# Saturated threshold drift of a nitride MIS gate under forward bias

**Claim.** A gate stack is stressed at $V_G$ above its fresh spill-over voltage $V_2$. If the insulator/barrier interface has more empty states than $C_d(V_G-V_2)/q$ per area, the trapped charge tends to $C_d(V_G-V_2)$. Frozen in, this charge shifts the threshold by $V_G-V_2$, whatever the insulator thickness.

## 1. Premises and conventions

The stack is metal / insulator / barrier / GaN. The insulator has thickness $t_d$ and permittivity $\varepsilon_d$, the barrier $t_b$ and $\varepsilon_b$. All charges and capacitances are per unit area, and $q>0$ is the elementary charge. Fields count as positive when they point from the gate towards the GaN. Source and drain are grounded, and $V_G$ is the gate voltage relative to them.

1. The layers are laterally uniform. Fixed and polarisation charges form sheets: $\sigma_i$ at the insulator/barrier interface and $\sigma_p$ at the barrier/GaN interface. They do not change with bias.
2. The GaN below the channel is free of field.
3. The channel is a sheet of density $n_s$ in one subband. Its bottom lies at a constant energy $E_0$ above the GaN band edge at the barrier/GaN interface. Occupation has a sharp edge at the Fermi level $E_F$.
4. Spilled-over electrons form a second sheet, of charge $-Q_f$, in the barrier against the insulator. They occupy one subband at a constant energy $E_a$ above the barrier band edge there, again with a sharp edge. The barrier field at spill-over is positive, so it pushes these electrons against the insulator.
5. Channel and spilled sheet share the Fermi level $E_F$ throughout the stress.
6. The insulator/barrier interface has $N_t$ states per area, all empty at the start. The charge of the empty states is part of $\sigma_i$. Each captured electron adds $-q$, and the trapped charge is $-Q_t$ with $0\le Q_t\le Q_N$, $Q_N=qN_t$.
7. The states take electrons from the spilled sheet alone. They exchange none with the channel or the gate directly, and they emit none during stress or readout. The insulator carries no current.

By premise 7, states below $E_F$ can stay empty until spill-over supplies electrons.

## 2. The interface potential

Let $F_b$ be the barrier field and $\Delta E_C$ the conduction-band step from GaN up to the barrier. Define the interface potential

$$w=\frac{E_F-E_C^{\rm GaN}}{q}+F_bt_b ,\tag{1}$$

with $E_C^{\rm GaN}$ taken at the barrier/GaN interface. A positive $F_b$ lowers the electron energy towards the gate. The barrier band edge next to the insulator is therefore

$$E_C^{b}=E_C^{\rm GaN}+\Delta E_C-qF_bt_b=E_F+\Delta E_C-qw .\tag{2}$$

Raising $w$ lowers this edge relative to the Fermi level.

**Channel charge.** A parabolic subband of mass $m_c$ with two spins has $m_c/(\pi\hbar^2)$ states per area and energy. Hence

$$\frac{E_F-E_C^{\rm GaN}}{q}=\frac{E_0}{q}+\frac{qn_s}{C_q},\qquad C_q=\frac{q^2m_c}{\pi\hbar^2}.\tag{3}$$

Gauss's law at the barrier/GaN interface, with no field below it, gives

$$\varepsilon_bF_b=qn_s-\sigma_p .\tag{4}$$

Put (3) and (4) into (1):

$$w=\frac{E_0}{q}-\frac{\sigma_pt_b}{\varepsilon_b}+qn_s\left(\frac{t_b}{\varepsilon_b}+\frac1{C_q}\right).$$

With $w_1=E_0/q-\sigma_pt_b/\varepsilon_b$ this reads

$$qn_s=C_b(w-w_1),\qquad \frac1{C_b}=\frac{t_b}{\varepsilon_b}+\frac1{C_q}\qquad(w\ge w_1).\tag{5}$$

The channel starts to fill at $w=w_1$.

**Spilled charge.** The subband at the insulator fills once $E_F>E_C^b+E_a$. By (2) this means $w>w_2$, with $w_2=(\Delta E_C+E_a)/q$. For a subband mass $m_a$,

$$Q_f=C_a(w-w_2)\quad(w\ge w_2),\qquad Q_f=0\quad(w<w_2),\qquad C_a=\frac{q^2m_a}{\pi\hbar^2}.\tag{6}$$

The channel is taken to fill first, so $w_1<w_2$.

## 3. The gate equation

Gauss's law at the insulator/barrier interface reads

$$\varepsilon_bF_b-\varepsilon_dF_d=\sigma_i-Q_f-Q_t .$$

Insert (4) and solve for the insulator field:

$$\varepsilon_dF_d=qn_s+Q_f+Q_t-\sigma_p-\sigma_i .\tag{7}$$

The band line-up closes the circuit. Let $\phi_m$ be the step from the metal Fermi level to the insulator band edge, and $\delta$ the step from the barrier edge up to the insulator edge. The metal Fermi level lies at $E_F-qV_G$. The insulator edge at the metal is lower than at the barrier by $qF_dt_d$:

$$E_F-qV_G+\phi_m=E_F+\Delta E_C-qw+\delta-qF_dt_d .$$

Therefore

$$V_G=V_c+w+F_dt_d,\qquad V_c=\frac{\phi_m-\Delta E_C-\delta}{q}.\tag{8}$$

Let $C_d=\varepsilon_d/t_d$ and $V_0=V_c-(\sigma_p+\sigma_i)/C_d$. Then (7) and (8) combine to

$$C_d(V_G-V_0-w)=qn_s+Q_f+Q_t .\tag{9}$$

## 4. Threshold and spill-over voltage

**Threshold.** Set $w=w_1$ in (9). Then $n_s=0$, and $Q_f=0$ because $w_1<w_2$:

$$V_1(Q_t)=V_0+w_1+\frac{Q_t}{C_d}.\tag{10}$$

**Spill-over.** Set $w=w_2$. Then $Q_f=0$ and $qn_s=C_b(w_2-w_1)$:

$$V_2(Q_t)=V_2+\frac{Q_t}{C_d},\qquad V_2=V_0+w_2+\frac{C_b}{C_d}(w_2-w_1).\tag{11}$$

Here $V_2$ without an argument is the fresh value. Trapped charge moves both voltages up by the same amount, $Q_t/C_d$.

## 5. Charge balance during stress

Hold $V_G>V_2$. For $w\ge w_2$, insert (5) and (6) into (9):

$$C_d(V_G-V_0-w)=C_b(w-w_1)+C_a(w-w_2)+Q_t .$$

Write $w=w_2+(w-w_2)$ and use (11) to absorb the constants:

$$C_d(V_G-V_2)=(C_a+C_b+C_d)(w-w_2)+Q_t .\tag{12}$$

Let $S=C_d(V_G-V_2)$. Then

$$w-w_2=\frac{S-Q_t}{C_a+C_b+C_d},\qquad Q_f=\alpha\,(S-Q_t),\qquad \alpha=\frac{C_a}{C_a+C_b+C_d}.\tag{13}$$

Each captured electron lowers the interface potential and so reduces the supply of free electrons. The supply ends at $Q_t=S$, where $w=w_2$.

## 6. The final state

Let the capture rate be $dQ_t/dt=r(Q_f,Q_t)$, with $r$ continuous. Let $r$ be positive while free electrons and empty states both exist, and zero otherwise. By (13) the rate is then positive for $Q_t<\min(S,Q_N)$ and zero at that bound.

- $Q_t$ never decreases, and it cannot pass the bound, because the rate is zero there and, for $Q_t>S$, the supply is zero as well.
- A non-decreasing bounded function has a limit $L$.
- If $L$ were below the bound, the rate would tend to a positive value and $Q_t$ would grow without limit. This contradicts the bound.

Hence

$$Q_t\to\min\left[C_d(V_G-V_2),\,qN_t\right].\tag{14}$$

**Abundant states**, $qN_t>C_d(V_G-V_2)$. The trapped charge tends to $C_d(V_G-V_2)$. By (13), $w\to w_2$ and $Q_f\to0$: the interface potential is pinned at its spill-over value. By (5) the channel density returns to its value at the fresh spill-over point. By (11) the spill-over voltage has moved up to the stress voltage.

**Scarce states**, $qN_t<C_d(V_G-V_2)$. All states fill, and free charge $\alpha(S-qN_t)$ remains. The potential stays above $w_2$.

## 7. The approach to saturation

Take a capture rate proportional to the free charge and to the fraction of empty states, with rate constant $k$:

$$\frac{dQ_t}{dt}=k\alpha\,(S-Q_t)\left(1-\frac{Q_t}{Q_N}\right),\qquad Q_t(0)=0 .\tag{15}$$

For $Q_N\ne S$, differentiate the logarithm of a ratio:

$$\frac{d}{dt}\ln\frac{S-Q_t}{Q_N-Q_t}=-\frac{(Q_N-S)}{(S-Q_t)(Q_N-Q_t)}\frac{dQ_t}{dt}=-\kappa,\qquad \kappa=k\alpha\frac{Q_N-S}{Q_N}.$$

Integration from the empty state gives

$$\frac{S-Q_t}{Q_N-Q_t}=\frac{S}{Q_N}e^{-\kappa t},\qquad
Q_t(t)=\frac{SQ_N\left(1-e^{-\kappa t}\right)}{Q_N-Se^{-\kappa t}} .\tag{16}$$

For $Q_N>S$, $\kappa>0$ and $Q_t\to S$. For $Q_N<S$, $\kappa<0$, the exponential grows and $Q_t\to Q_N$. Both agree with (14).

With abundant states, a fraction $f<1$ of the final charge is reached when $Q_t=fS$. From (16),

$$t_f=\frac{1}{\kappa}\ln\frac{Q_N-fS}{Q_N(1-f)} .\tag{17}$$

The approach takes infinite time to complete, which is the meaning of "tends to" under this rate law.

## 8. Readout

Return the gate to low bias. The spilled sheet empties, since $w$ falls below $w_2$, while $Q_t$ stays frozen by premise 7. With $Q_f=0$, (5) and (9) give the channel charge

$$qn_s=\frac{C_bC_d}{C_b+C_d}\left(V_G'-V_0-w_1-\frac{Q_t}{C_d}\right),\tag{18}$$

where $V_G'$ is the readout voltage. The whole transfer line moves rigidly by $Q_t/C_d$. With (14),

$$\boxed{\;\Delta V_{\rm th}\to V_G-V_2\qquad\text{for } qN_t>C_d(V_G-V_2)\;}\tag{19}$$

For scarce states the limit is $\Delta V_{\rm th}\to qN_t/C_d$.

## 9. The role of insulator thickness

The trapped charge in (14) is proportional to $C_d$, and its effect on the threshold is proportional to $1/C_d$. The product does not contain $t_d$. This holds at fixed overdrive $V_G-V_2$, with states abundant at each thickness compared.

It is not a statement at fixed gate voltage. From (10) and (11),

$$V_2-V_1=(w_2-w_1)\left(1+\frac{C_bt_d}{\varepsilon_d}\right),\tag{20}$$

with $V_1=V_1(0)$. The distance from fresh threshold to fresh spill-over grows linearly with $t_d$. Hold the difference $V_G-V_1$ fixed, with $V_G-V_1>V_2-V_1$ and states abundant at each thickness compared. Then a thicker insulator leaves less overdrive $V_G-V_2$ and hence a smaller saturated shift.

For scarce states the shift is $qN_tt_d/\varepsilon_d$, proportional to thickness.

## 10. Illustration: Al₂O₃/AlN/GaN stressed above spill-over

Two gate stacks have insulators of 10 nm and 20 nm on a 4 nm AlN barrier. Each is stressed 2 V above its own fresh $V_2$.

**Inputs.** The alumina is a model layer with assumed relative permittivity 9. The barrier takes the static dielectric constant of AlN along $c$, 9.21 (compiled value, Feneberg 2013). The assumed subband masses are $m_c=$ 0.2 $m_e$ in the channel and $m_a=$ 0.3 $m_e$ in the spilled sheet. The assumed state density is $N_t=$ 2 × 10¹³ cm⁻², and the assumed rate constant is $k=$ 0.1 s⁻¹. The results are those of this model.

**Trapped density.** For the thinner insulator,

$$\frac{C_d}{q}=\frac{\varepsilon_d}{q\,t_d},\qquad N_{\rm trap}=\frac{C_d}{q}(V_G-V_2),$$

which gives 4.97 × 10¹² V⁻¹ cm⁻² and then 9.95 × 10¹² cm⁻². The second value is below $N_t$, so the states are abundant. The same holds for the thicker insulator.

| Quantity | thinner insulator | thicker insulator |
|---|---|---|
| $t_d$ (nm) | 10 | 20 |
| $C_d/q$ (V⁻¹ cm⁻²) | 4.97 × 10¹² | 2.49 × 10¹² |
| final trapped density (cm⁻²) | 9.95 × 10¹² | 4.97 × 10¹² |
| initial $w-w_2$ (V) | 0.0704 | 0.0358 |
| time to fraction 0.9 of the final shift (s) | 38.3 | 30.2 |
| saturated $\Delta V_{\rm th}$ (V) | 2 | 2 |

The initial $w-w_2$ follows from (13) with $Q_t=0$, and the time from (17). Doubling the thickness halves the trapped density and leaves the saturated shift unchanged.

**Scarce states for contrast.** Lower the assumed state density to 3 × 10¹² cm⁻². This is below the density needed for pinning in both stacks. The saturated shifts become 0.603 V and 1.21 V, in the ratio of the thicknesses. With abundant states, both stacks saturate at the overdrive of 2 V.

The higher and the lower state density, 2 × 10¹³ and 3 × 10¹² cm⁻², are compared by the saturated shift they give at each insulator thickness, with the overdrive $V_G-V_2$ held at 2 V. Each curve rises in proportion to $t_d$ while the states are scarce and stays level at the overdrive once they are abundant. The change comes at 4.97 nm for the higher density and at 33.2 nm for the lower.

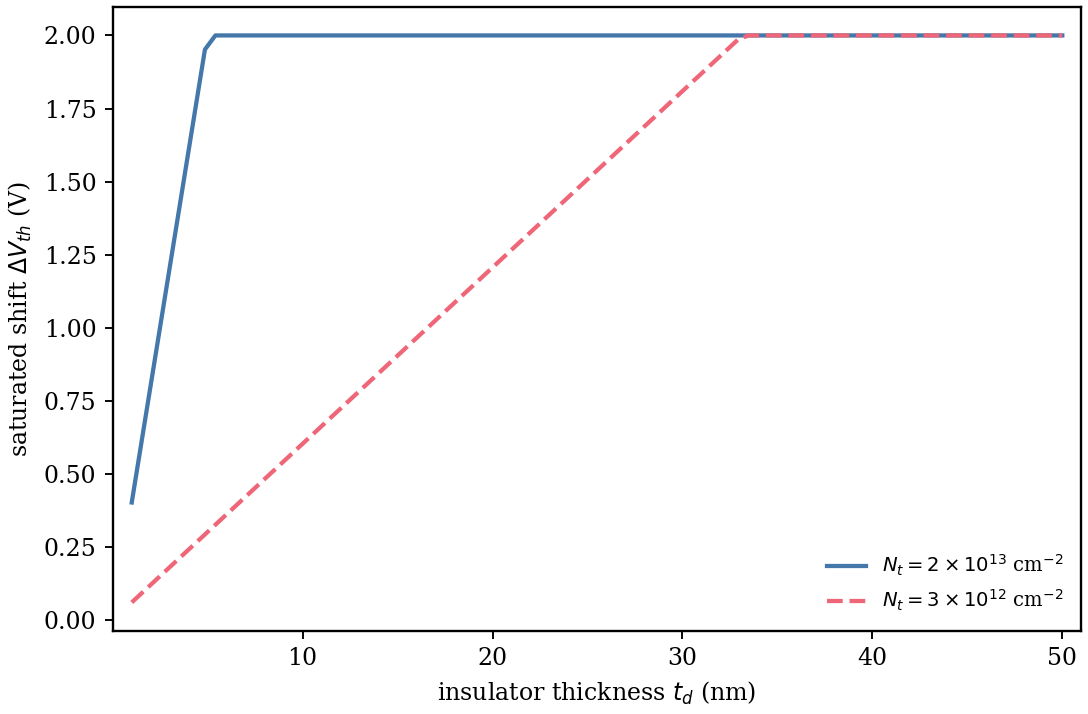

